## Variance of the mean gate length under exponentially correlated edge roughness

### Premises and conventions

Let $x$ run along the channel, from source to drain, and let $y$ run across it. The gate covers $0\le y\le W$, with a fixed width $W$. Its two edges lie at $x=-L_0/2+h_1(y)$ and $x=L_0/2+h_2(y)$, where $L_0$ is the nominal gate length and both displacements are counted positive towards the drain. The local gate length is the signed distance between the edges,

$$L(y)=L_0+h_2(y)-h_1(y). \tag{1}$$

Angle brackets denote the expectation over an ensemble of nominally identical gates. An overbar denotes the uniformly weighted average over the width of one gate, so the mean gate length is

$$\bar L=\frac1W\int_0^W L(y)\,dy=L_0+\bar h_2-\bar h_1 . \tag{2}$$

We make three assumptions about the edges.

1. Each $h_a(y)$, with $a=1,2$, is a random function with continuous realisations and zero mean, $\langle h_a(y)\rangle=0$.
2. Both edges have the same stationary, exponential autocovariance,
$$\langle h_a(y)\,h_a(y')\rangle=C(y-y'),\qquad C(s)=\sigma^2e^{-|s|/\Lambda}. \tag{3}$$
3. The two edges are statistically independent. With the first assumption this gives $\langle h_1(y)\,h_2(y')\rangle=0$ for every pair $y$, $y'$.

In (3), $\sigma$ is the ensemble root-mean-square (rms) displacement of a single edge from its nominal straight line. The correlation length $\Lambda>0$ is the separation at which the covariance has fallen to $\sigma^2/e$. The probability distribution of the displacements is otherwise left open.

### From the edge covariance to the variance of the mean

By the Cauchy–Schwarz inequality, $\langle|h_a(y)|\rangle\le\sigma$ and $\langle|h_a(y)h_a(y')|\rangle\le\sigma^2$. The width is finite, so Fubini's theorem allows us to exchange the expectation with the integrals over $y$ and $y'$. The expectation of (2) is then $\langle\bar L\rangle=L_0$, and the variance is

$$\operatorname{Var}\bar L=\big\langle(\bar h_2-\bar h_1)^2\big\rangle=\langle\bar h_1^2\rangle+\langle\bar h_2^2\rangle-2\langle\bar h_1\bar h_2\rangle .$$

The last term is a double integral of $\langle h_1(y)h_2(y')\rangle$ and vanishes by the third assumption. The first two terms are equal by the second assumption. Writing the square of each width average as a double integral gives

$$\operatorname{Var}\bar L=2\langle\bar h_1^2\rangle=\frac{2}{W^2}\int_0^W\!dy\int_0^W\!dy'\,C(y-y'). \tag{4}$$

Because $C$ is even, the triangles $y'<y$ and $y'>y$ of the square contribute equally. In the first triangle we replace $y'$ by the separation $s=y-y'$, a substitution whose Jacobian has unit magnitude. The separation runs from $0$ to $W$, and at fixed $s$ the coordinate $y$ runs from $s$ to $W$. The integrand does not depend on $y$, so that integration gives the factor $W-s$:

$$\int_0^W\!dy\int_0^W\!dy'\,C(y-y')=2\int_0^W\!ds\,C(s)\int_s^W\!dy=2\int_0^W(W-s)\,C(s)\,ds .$$

Substitution in (4) yields

$$\operatorname{Var}\bar L=\frac{4}{W^2}\int_0^W(W-s)\,C(s)\,ds . \tag{5}$$

One factor 2 in the prefactor counts the edges, and the other counts the two signs of the separation.

We now insert the exponential form (3). Integration by parts, with $W-s$ as the factor to be differentiated, gives

$$\begin{aligned}\int_0^W(W-s)\,e^{-s/\Lambda}\,ds&=\Big[-\Lambda(W-s)\,e^{-s/\Lambda}\Big]_0^W-\Lambda\int_0^We^{-s/\Lambda}\,ds\\&=\Lambda W-\Lambda^2\left(1-e^{-W/\Lambda}\right).\end{aligned}$$

Multiplying by $4\sigma^2/W^2$ and taking out the factor $\Lambda W$, we obtain the variance of the mean gate length:

$$\boxed{\;\operatorname{Var}\bar L=\frac{4\sigma^2\Lambda}{W}\left[1-\frac{\Lambda}{W}\left(1-e^{-W/\Lambda}\right)\right]\;} \tag{6}$$

Under the three assumptions, (6) holds for any positive ratio $W/\Lambda$, whether or not the displacements are Gaussian. It is independent of the nominal length $L_0$.

### Narrow and wide gates

By (1) and the independence of the edges, the local length has the variance $\operatorname{Var}L(y)=2\sigma^2$. We separate this factor from (6) by introducing the reduced width $u=W/\Lambda$:

$$\operatorname{Var}\bar L=2\sigma^2g(u),\qquad g(u)=\frac{2\left(u-1+e^{-u}\right)}{u^2}. \tag{7}$$

The substitution $s=Wt$ in (5) gives the same function as an integral,

$$g(u)=2\int_0^1(1-t)\,e^{-ut}\,dt . \tag{8}$$

The weight $2(1-t)$ is non-negative and integrates to one. For each $t>0$ the exponential lies between zero and one and falls as $u$ grows. Hence $0<g<1$, and at fixed $\sigma$ and $\Lambda$ the variance decreases strictly with increasing width.

For a narrow gate we expand the exponential in (8) and integrate term by term, using $\int_0^1(1-t)\,t^n\,dt=1/[(n+1)(n+2)]$:

$$g(u)=2\sum_{n=0}^\infty\frac{(-u)^n}{(n+2)!}=1-\frac u3+\frac{u^2}{12}-\dots$$

It follows that

$$\operatorname{Var}\bar L\to2\sigma^2\qquad(W/\Lambda\to0). \tag{9}$$

The inequality $e^{-ut}\ge1-ut$, applied in (8), gives $g\ge1-u/3$. The variance therefore falls short of $2\sigma^2$ by at most the fraction $W/(3\Lambda)$ of that limit.

For a wide gate the square bracket in (6) tends to one, so

$$\operatorname{Var}\bar L\simeq\frac{4\sigma^2\Lambda}{W}\qquad(W\gg\Lambda). \tag{10}$$

The term subtracted in the bracket lies between zero and $\Lambda/W$. Thus (10) is an upper bound at every width, and the variance falls short of it by less than the fraction $\Lambda/W$ of the bound. In this limit the standard deviation of $\bar L$ decreases as $W^{-1/2}$. The mean of $n$ independent lengths, each of variance $2\sigma^2$, has the variance $2\sigma^2/n$. Comparison with (10) gives $n=W/(2\Lambda)$, so a wide gate averages over one effectively independent length for each stretch $2\Lambda$ of its width.

### The variation within one gate

The mean-square variation of the length about the gate's own mean is

$$S^2=\frac1W\int_0^W\big[L(y)-\bar L\big]^2dy=\frac1W\int_0^W\big[L(y)-L_0\big]^2dy-(\bar L-L_0)^2 .$$

The second form follows by writing $L-\bar L=(L-L_0)-(\bar L-L_0)$, expanding the square and using (2). Its two terms have the expectations $2\sigma^2$ and $\operatorname{Var}\bar L$, so

$$\langle S^2\rangle=2\sigma^2\,[1-g(u)],\qquad\langle S^2\rangle+\operatorname{Var}\bar L=2\sigma^2 . \tag{11}$$

The fraction $g$ of the local variance appears as differences between gates, and the fraction $1-g$ as variation within a gate. In the limit (9), $\langle S^2\rangle$ tends to zero: each gate has a uniform length in the mean-square sense, and the whole variance lies between gates.

The fraction $g$, plotted against $u=W/\Lambda$ on logarithmic axes, bends from the narrow-gate plateau $g=1$ of (9) to the wide-gate line $2/u$ of (10) and stays below both. The two limits cross at $W=2\Lambda$, where $g$ is only 0.568, so neither is accurate for a width comparable to the correlation length. Over the same range the fraction $1-g$ within a gate overtakes $g$, and in a wide gate it carries nearly all of the local variance.

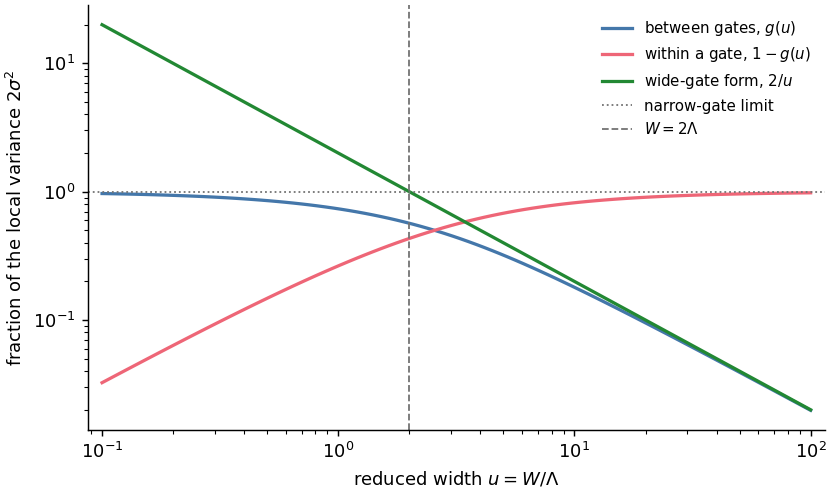

### The variance on a simulation mesh

Divide the width into $N$ strips of size $\Delta=W/N$, and give each strip the edge displacements at its centre. By (3), the values $\eta_1,\dots,\eta_N$ of one edge must have the covariance $\sigma^2r^{|i-j|}$, where $r=e^{-\delta}$ and $\delta=\Delta/\Lambda=u/N$. We generate them from independent random numbers $\xi_j$ of zero mean and unit variance by the recursion

$$\eta_1=\sigma\xi_1,\qquad\eta_{j+1}=r\,\eta_j+\sigma\sqrt{1-r^2}\;\xi_{j+1}. \tag{12}$$

If $\eta_j$ has the variance $\sigma^2$, then $\eta_{j+1}$ has the variance $r^2\sigma^2+(1-r^2)\sigma^2=\sigma^2$, so by induction every value has it. Each new random number is independent of the earlier values, which gives $\langle\eta_{j+k}\eta_j\rangle=r\langle\eta_{j+k-1}\eta_j\rangle=\sigma^2r^k$ for $k\ge1$, as required. The second edge is generated from a separate, independent set of random numbers.

The mean length $\bar L_N$ on the mesh is the arithmetic mean over the strips, and the double integral in (4) becomes a double sum. This sum has $N$ diagonal terms and $2(N-k)$ terms with $|i-j|=k$. Therefore $\operatorname{Var}\bar L_N=2\sigma^2g_N$, with

$$g_N=\frac{N+2T}{N^2},\qquad T=\sum_{k=1}^{N-1}(N-k)\,r^k .$$

Subtracting $rT$ from $T$ leaves a geometric series,

$$(1-r)\,T=Nr-\sum_{k=1}^Nr^k=Nr-\frac{r(1-r^N)}{1-r},$$

and hence

$$g_N=\frac{1+r}{N(1-r)}-\frac{2r(1-r^N)}{N^2(1-r)^2}. \tag{13}$$

To compare this with (7), we use $r^N=e^{-u}$ and $1/N=\delta/u$, together with $(1+r)/(1-r)=\coth(\delta/2)$ and $(1-r)^2/r=4\sinh^2(\delta/2)$:

$$g_N=\frac{\delta\coth(\delta/2)}{u}-\frac{1-e^{-u}}{u^2}\,\frac{\delta^2}{2\sinh^2(\delta/2)} .$$

Both functions of $\delta$ are even, with the expansions

$$\delta\coth\frac\delta2=2+\frac{\delta^2}{6}+O(\delta^4),\qquad\frac{\delta^2}{2\sinh^2(\delta/2)}=2-\frac{\delta^2}{6}+O(\delta^4).$$

The constant terms reproduce $g(u)$. The quadratic terms give the discretisation error at fixed $u$:

$$g_N-g=\frac{u+1-e^{-u}}{6N^2}+O(N^{-4}). \tag{14}$$

The mesh variance thus converges to (6) at second order in the strip size. The leading coefficient is positive, so a sufficiently fine mesh overestimates the variance.

### Numerical illustration

Consider a model of a metal gate printed by extreme-ultraviolet (EUV) lithography, with a width $W$ of 30 nm. We assume a nominal length $L_0$ of 16 nm, an rms displacement $\sigma$ of 0.8 nm for each edge and a correlation length $\Lambda$ of 20 nm. These three values are model parameters, and the results below belong to the model.

The reduced width is $u$ = 1.50, for which (7) gives $g$ = 0.643. By (6), the variance of the mean gate length is 0.823 nm². Its standard deviation is 0.907 nm, or 5.7 % of the nominal length. The remaining part of the local variance lies within the individual gates, where (11) gives $\langle S^2\rangle^{1/2}$ = 0.676 nm.

The narrow-gate limit (9) would give a standard deviation of 1.13 nm, which is too large by 25 %. The wide-gate form (10) would give 1.31 nm, too large by 44 %.

On a mesh of 10 strips, each of size 3.0 nm, (13) gives $g_N$ = 0.647. The difference $g_N-g$ is 0.00379, and the leading term of (14) gives 0.00379. An ensemble generated by (12) on this mesh has a standard deviation of the mean gate length of 0.910 nm, which exceeds the continuum value of 0.907 nm by 0.29 %.